# Does self-heating change the series resistance that forbids latch-up?

## Question

My power-management chip runs from $V_{DD}$ = 40 V. Its parasitic thyristor has a holding point $V_H$ = 8 V, $I_H$ = 200 mA, specified with the latching region at ambient temperature. The load-line rule says that latch-up cannot be sustained if the series resistance exceeds

$$R_0=\frac{V_{DD}-V_H}{I_H},$$

which is 160 Ω, so I chose 180 Ω. But at the holding point the thyristor dissipates 1.60 W, and the rule contains no temperature. Where does the derivation ignore this heat, and is my resistor still large enough once the heat is included?

## Answer

The rule assumes that the latch's own dissipation leaves its holding point where it is. Below I drop that assumption in a model with a linear temperature dependence. With the parameters assumed there, the threshold rises from 160 Ω to 191 Ω, above your resistor.

### Where the assumption enters

Let $V$ be the voltage across the latch and $I$ the current through it, all of which flows through the series resistance $R$. "Sustained latch-up" means a steady state on the latched branch that also lies on the load line,

$$V_{DD}=V+IR .$$

If the branch starts at $(V_H,I_H)$ and has nonnegative slope above that point, each of its states has $I\ge I_H$ and $V\ge V_H$. Hence

$$V_{DD}\ \ge\ V_H+I_HR . \tag{1}$$

For $R>R_0$ this inequality fails, so no latched state exists. For $V_{DD}<V_H$ it fails even at $R=0$, and no resistor is needed.

The assumption sits in the two bounds $I\ge I_H$ and $V\ge V_H$. They describe the branch at ambient temperature, yet (1) applies them to a state that dissipates $VI$. If heating lowers the holding point, a warm latch can violate both.

### A latch that heats itself

Describe the latching region by a single temperature rise $\theta$ above ambient, and let the holding current and voltage fall linearly with it, with coefficients $a>0$ and $b>0$. At fixed $\theta$, take the branch to be a straight line of slope $r$:

$$V=V_H(1-b\theta)+r\,[\,I-I_H(1-a\theta)\,],\qquad I\ge I_H(1-a\theta). \tag{2}$$

Heat leaves through a thermal resistance $Z$, and the resistor's own heat does not reach the latch. In a steady state,

$$\theta=ZVI . \tag{3}$$

With the abbreviations $V_0=V_H-rI_H$ and $c=bV_H-raI_H$, the line (2) reads $V=V_0+rI-c\theta$. Inserting (3) gives the self-heated branch and its slope:

$$V(I)=\frac{V_0+rI}{1+cZI},\qquad \frac{dV}{dI}=\frac{r-cZV_0}{(1+cZI)^2}. \tag{4}$$

I take as premises $V_0>0$, $c\ge0$ and $r\ge cZV_0$. Then $V(I)$ is positive and nondecreasing, and $\theta$ rises with $I$. The sustaining margin $I-I_H(1-a\theta)$ therefore rises with $I$ too. It is negative at $I=0$ and positive at $I=I_H$, so it has a single zero $I_*$ between them, and the latched states are those with $I\ge I_*$.

The self-heated branch thus meets the conditions that led to (1), with a new lowest point

$$I_*=I_H(1-a\theta_*),\qquad V_*=V_H(1-b\theta_*).$$

Its temperature follows from (3). With $\theta_0=ZV_HI_H$,

$$\theta_*=\theta_0(1-a\theta_*)(1-b\theta_*).$$

The value $1/a$ lies between the two roots of this quadratic, so $I_*>0$ selects the smaller:

$$\theta_*=\frac{2\theta_0}{1+(a+b)\theta_0+\sqrt{[1+(a+b)\theta_0]^2-4ab\,\theta_0^2}} . \tag{5}$$

Sustained latch-up is now forbidden for

$$R>R_c=\frac{V_{DD}-V_*}{I_*}, \tag{6}$$

and the condition for needing no resistor becomes $V_{DD}<V_*$.

### The first correction

Take $V_{DD}>V_H$. Subtract $R_0$ from (6) and use $R_0I_H=V_{DD}-V_H$:

$$R_c-R_0=\frac{V_{DD}-V_*-R_0I_*}{I_*}=\frac{\theta_*}{I_*}\,\big[a(V_{DD}-V_H)+bV_H\big].$$

By (3), $\theta_*/I_*=ZV_*$, so

$$R_c-R_0=ZV_*\big[a(V_{DD}-V_H)+bV_H\big]. \tag{7}$$

To first order in $Z$, replace $V_*$ by $V_H$:

$$\boxed{\ \Delta R_1=ZV_H\big[a(V_{DD}-V_H)+bV_H\big]\ } \tag{8}$$

Neither $I_H$ nor $r$ appears in (8). Relative to the original threshold,

$$\frac{\Delta R_1}{R_0}=a\theta_0+b\theta_0\,\frac{V_H}{V_{DD}-V_H}.$$

The fractional fall of the holding current enters in full. The fractional fall of the holding voltage is weighted by the ratio of the voltage across the latch to that across the resistor.

Equation (7) also supplies the remainder, since it can be written

$$R_c=R_0+\Delta R_1-b\theta_*\,\Delta R_1 .$$

The last term is negative. Within the model, $R>R_0+\Delta R_1$ is therefore itself a sufficient condition against sustained latch-up.

### How large it is at 40 V

Your holding point does not fix the remaining parameters, so I assume $Z$ = 30 K/W, $a$ = 0.004 K⁻¹, $b$ = 0.001 K⁻¹ and $r$ = 5 Ω. The results that depend on them belong to this model.

The premises hold: $V_0$ = 7 V and $c$ = 4 mV/K are positive, and $cZV_0$ = 0.840 Ω is less than $r$. The load line limits the latch's power to $V_{DD}^2/4R$, so for $R\ge R_0$ a steady temperature rise cannot exceed 75 K. I assume the linear laws up to that rise, where $a\theta$ and $b\theta$ are still below 1.

Here $\theta_0$ = 48 K, and (5) and (6) give:

| Quantity | No self-heating | With self-heating |
|---|---|---|
| Temperature rise at the holding point (K) | 0 | 38.9 |
| Holding current (mA) | 200 | 169 |
| Holding voltage (V) | 8 | 7.69 |
| Threshold resistance (Ω) | 160.0 | 191.4 |

The first correction (8) is **32.6 Ω, or 20.4 % of $R_0$**. Of this, 30.7 Ω comes from the holding current and 1.9 Ω from the holding voltage. The first-order threshold, 192.6 Ω, exceeds $R_c$ by 1.3 Ω.

### What happens with your resistor

Your 180 Ω lies between $R_0$ and $R_c$. Combining the load line with (4) gives

$$cZR\,I^2+(R+r-cZV_{DD})\,I-(V_{DD}-V_0)=0 .$$

The positive root is $I$ = 179 mA, with $V$ = 7.73 V and $\theta$ = 41.6 K. At that temperature the holding current is 167 mA, less than the current flowing, so this is a latched steady state.

To see whether it is reached, let the electrical state follow $\theta$ instantly and give the region a heat capacity $C>0$:

$$C\,\frac{d\theta}{dt}=VI-\frac{\theta}{Z},\qquad I=\frac{V_{DD}-V_0+c\theta}{R+r}.$$

This current meets the holding condition in (2) when

$$\theta\ge\theta_{\min}=\frac{I_H(R-R_0)}{bV_H+aI_HR},$$

which is 26.3 K. A trigger that ends with the region cooler than this leaves no latch behind.

For a trigger that leaves the region latched and warmer than this, consider

$$\frac{d(VI)}{d\theta}=\frac{c\,(V_{DD}-2IR)}{R+r}.$$

At $\theta_{\min}$ the resistor drops 32.2 V, more than $V_{DD}/2$, and $I$ grows with $\theta$. The derivative is therefore negative from $\theta_{\min}$ upward. The net heating $VI-\theta/Z$ then decreases with $\theta$ and passes through zero at the steady state found above, so the latch settles there and stays on.

In the model, that state is removed by raising the resistance above 191.4 Ω. It is also removed if you keep 180 Ω and improve the cooling until $\theta_*<\theta_{\min}$. Since $Z=\theta_*/(V_*I_*)$ increases with $\theta_*$, this requires

$$Z<\frac{\theta_{\min}}{V_HI_H(1-a\theta_{\min})(1-b\theta_{\min})},$$

a thermal resistance below 18.9 K/W.

The thermal resistance $Z$ is varied in the plot of the three thresholds, with $V_{DD}$ = 40 V, your ambient holding point and the assumed $a$ = 0.004 K⁻¹ and $b$ = 0.001 K⁻¹ held fixed. The threshold $R_c$ rises from $R_0$ and crosses your 180 Ω at 18.9 K/W, so with any poorer cooling the model has a latched state. The first-order line $R_0+\Delta R_1$ lies above $R_c$, erring on the safe side by a margin that grows with $Z$.

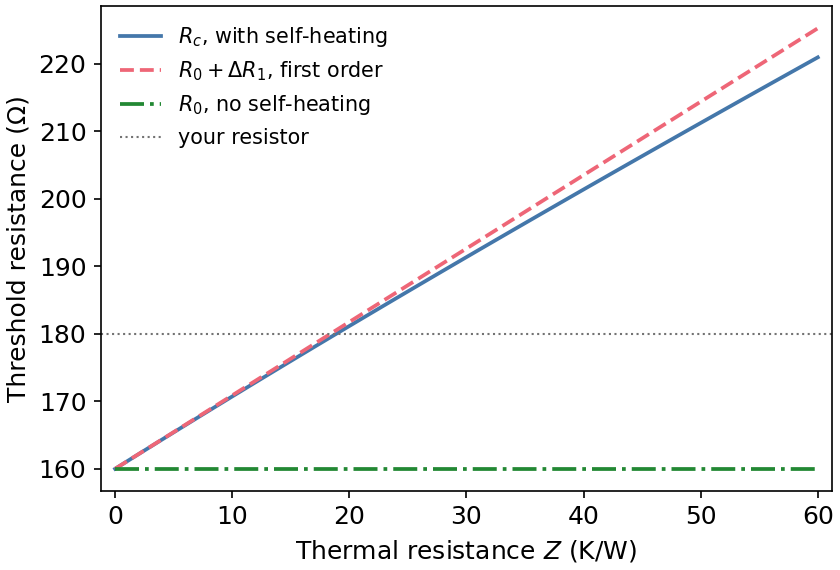

